**Logarithmic penetration of recombining plasma radicals**

During the plasma step of atomic layer deposition, a radical that strikes a channel wall can react with a growth site or recombine there into a stable molecule. The growth reaction stops once the sites are used up, but recombination continues on the finished surface. This section derives the depth at which half of the sites have reacted, for recombination much more probable than growth.

**Premises and conventions**

The channel is a slit between two parallel plates a distance H apart. Its width W is much larger than H, and it extends from the entrance at x = 0 to x → ∞. The model rests on five premises.

1. Radicals collide with the walls and not with other gas particles. Their density n(x,t) is uniform over the cross-section, and their flux along the channel is −D ∂n/∂x. The diffusivity is D = d v̄/3, where v̄ is the mean thermal speed and d is the hydraulic diameter, four times the cross-sectional area divided by the perimeter.

2. The flux onto each wall, per unit wall area, is J = n v̄/4. Just inside the entrance it has the constant value J₀ throughout the plasma step.

3. Each wall carries N₀ growth sites per unit area, all unreacted at t = 0. The fraction that has reacted is the coverage θ(x,t). An impinging radical reacts with probability s(1 − θ), and each reaction consumes one radical and one site.

4. An impinging radical recombines with probability r > 0, independent of θ. Radicals that neither react nor recombine return to the gas.

5. The gas profile is quasi-steady: at each instant, diffusion into a slice balances the loss at its walls. The density stays bounded as x → ∞.

**Step 1: radical balance**

For the slit, d = 4WH/[2(W + H)], which tends to 2H for W ≫ H. Hence

D = (2/3) H v̄.

A slice of length dx has volume WH dx and wall area 2W dx. Equating the net diffusive supply to the wall loss, and dividing by W dx, gives

D H ∂²n/∂x² = 2J [r + s(1 − θ)].

Substituting n = 4J/v̄ and the expression for D turns the left side into (8H²/3) ∂²J/∂x². Therefore

∂²J/∂x² = [3/(4H²)] [r + s(1 − θ)] J. (1)

**Step 2: from flux to accumulated dose**

The site balance is

∂θ/∂t = (sJ/N₀)(1 − θ). (2)

Define the dimensionless local dose

u(x,t) = (s/N₀) ∫₀ᵗ J(x,t′) dt′.

Integrating (2) from θ = 0 gives θ = 1 − e⁻ᵘ. Half coverage therefore corresponds to u = ln 2.

Now multiply (1) by s/N₀ and integrate over time. The recombination term becomes r u. By (2), the growth term becomes s ∫₀ᵗ (∂θ/∂t′) dt′ = sθ = s(1 − e⁻ᵘ). The result is an ordinary differential equation in x at fixed t:

u″ = [3/(4H²)] [r u + s(1 − e⁻ᵘ)]. (3)

At the entrance, u(0) = U, where

U = sJ₀t/N₀.

Thus U is the entrance dose J₀t measured in units of the saturation dose N₀/s.

**Step 3: first integral**

Since u ≥ 0, equation (3) gives u″ ≥ 0, so u is convex. A bounded convex function on a half-line does not increase, and its slope tends to zero. Its limit must be u = 0, because a positive limit would keep u″ above a positive constant and make the slope grow without bound.

Multiply (3) by 2u′ and integrate from x to infinity, where u and u′ vanish:

(u′)² = [3/(4H²)] [r u² + 2s g(u)], with g(u) = u − 1 + e⁻ᵘ. (4)

The negative root applies because u does not increase. For U > ln 2, separating variables between the entrance and the half-coverage depth x½ gives

x½ = (2H/√3) ∫ du / √[r u² + 2s g(u)], integrated from u = ln 2 to u = U. (5)

This formula holds for any ratio s/r within the premises.

**Step 4: recombination much more probable than growth**

The function g satisfies g(0) = 0 and g′(u) = 1 − e⁻ᵘ. For u ≥ 0 this derivative lies between 0 and u, so 0 ≤ g(u) ≤ u²/2. The square root in (5) therefore lies between u√r and u√(r + s). Define

λ = 2H/√(3r), Λ = ln(U/ln 2).

Integrating 1/u then gives the bounds

λΛ/√(1 + s/r) ≤ x½ ≤ λΛ. (6)

As s/r → 0 at fixed U, the two bounds meet. For r ≫ s the half-coverage depth is thus

**x½ ≈ [2H/√(3r)] ln[sJ₀t/(N₀ ln 2)].** (7)

The inequality (1 + y)^(−1/2) ≥ 1 − y/2, valid for y ≥ 0, limits the error. Applied to (6), it shows that the relative shortfall of x½ below λΛ is at most s/(2r).

A second bound shows the role of a large dose. Apply the same inequality inside (5), with y = 2s g(u)/(r u²). The shortfall is then at most λ(s/r) ∫ g(u)/u³ du. Since g(u) ≤ u, this integral is smaller than ∫ du/u² from ln 2 to infinity, which equals 1/ln 2. Hence

0 ≤ λΛ − x½ ≤ λ s/(r ln 2). (8)

The right side does not depend on dose, while λΛ grows with it. At doses well above the entrance saturation dose, the relative error consequently falls at least as fast as 1/Λ.

The plot below compares the half-coverage depth from (5), in units of λ, with the logarithmic law (7) as the entrance dose U grows, for fixed ratios s/r of 0.1, 1 and 10. The curve for the smallest ratio stays close to the law, while a larger ratio lowers the depth. At large doses even the lowest curve runs nearly parallel to the law, because the shortfall is bounded.

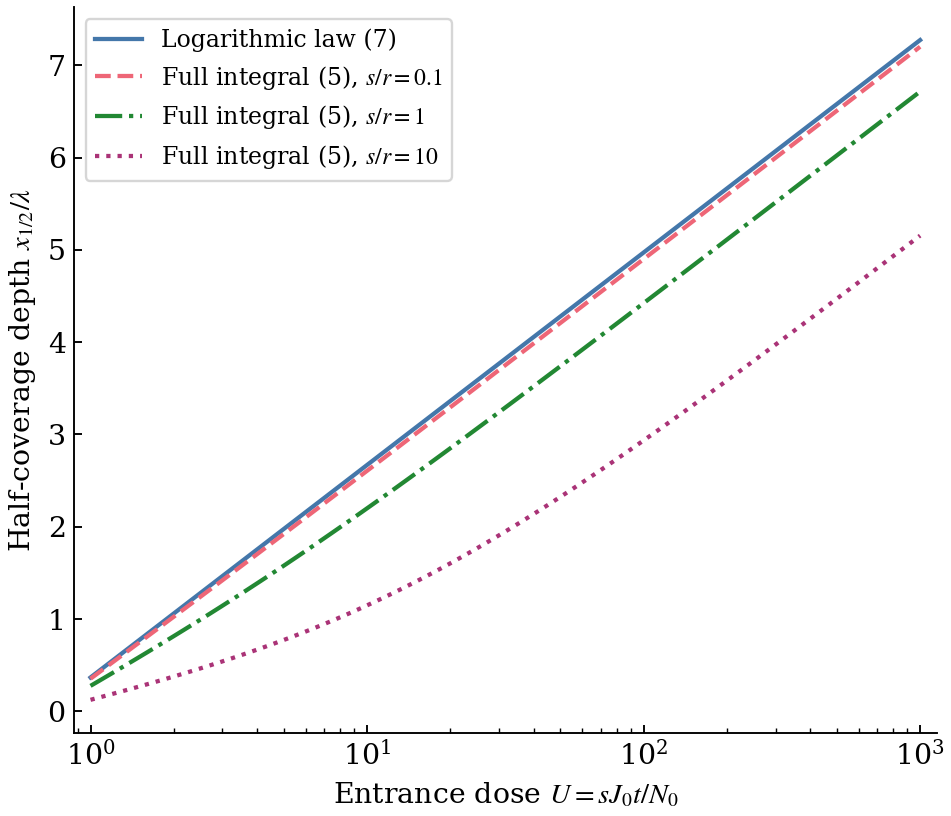

**Meaning of the logarithm**

In the limit s/r → 0, equation (1) gives J = J₀ exp(−x/λ): recombination fixes the decay length, and growth does not alter it. The coverage is then

θ = 1 − exp[−U exp(−x/λ)].

Setting θ = 1/2 recovers (7). Solving (7) for time gives

t = [N₀ ln 2/(sJ₀)] exp(x½/λ).

The required time grows exponentially with depth. Doubling the plasma time adds λ ln 2 to the depth, whatever depth has been reached. Doubling the depth requires the time to be multiplied by U/ln 2.

**Numerical illustration: oxygen atoms in a TiO₂-lined channel**

Consider a model TiO₂-lined slit of height H = 500 nm exposed to oxygen atoms for t = 1000 s. The assumed parameters are a recombination probability r = 0.0001, a growth-reaction probability s = 2 × 10⁻⁶, an entrance wall flux J₀ = 5 × 10¹⁸ cm⁻² s⁻¹ and a site density N₀ = 5 × 10¹⁴ cm⁻². The results below belong to this model.

The decay length is

λ = 2H/√(3r) = 57.7 µm.

The entrance dose in units of the saturation dose is

U = sJ₀t/N₀ = 20,

so that Λ = ln(U/ln 2) = 3.36. Equation (7) gives

x½ ≈ λΛ = 194.1 µm.

Numerical integration of (5), which retains the radicals consumed by growth, gives 193.3 µm. The difference is 0.804 µm, within the limit of 1.67 µm set by (8).

Doubling the plasma time to 2000 s would add 40.0 µm according to (7). Doubling the depth would require a plasma step of 2.89 × 10⁴ s.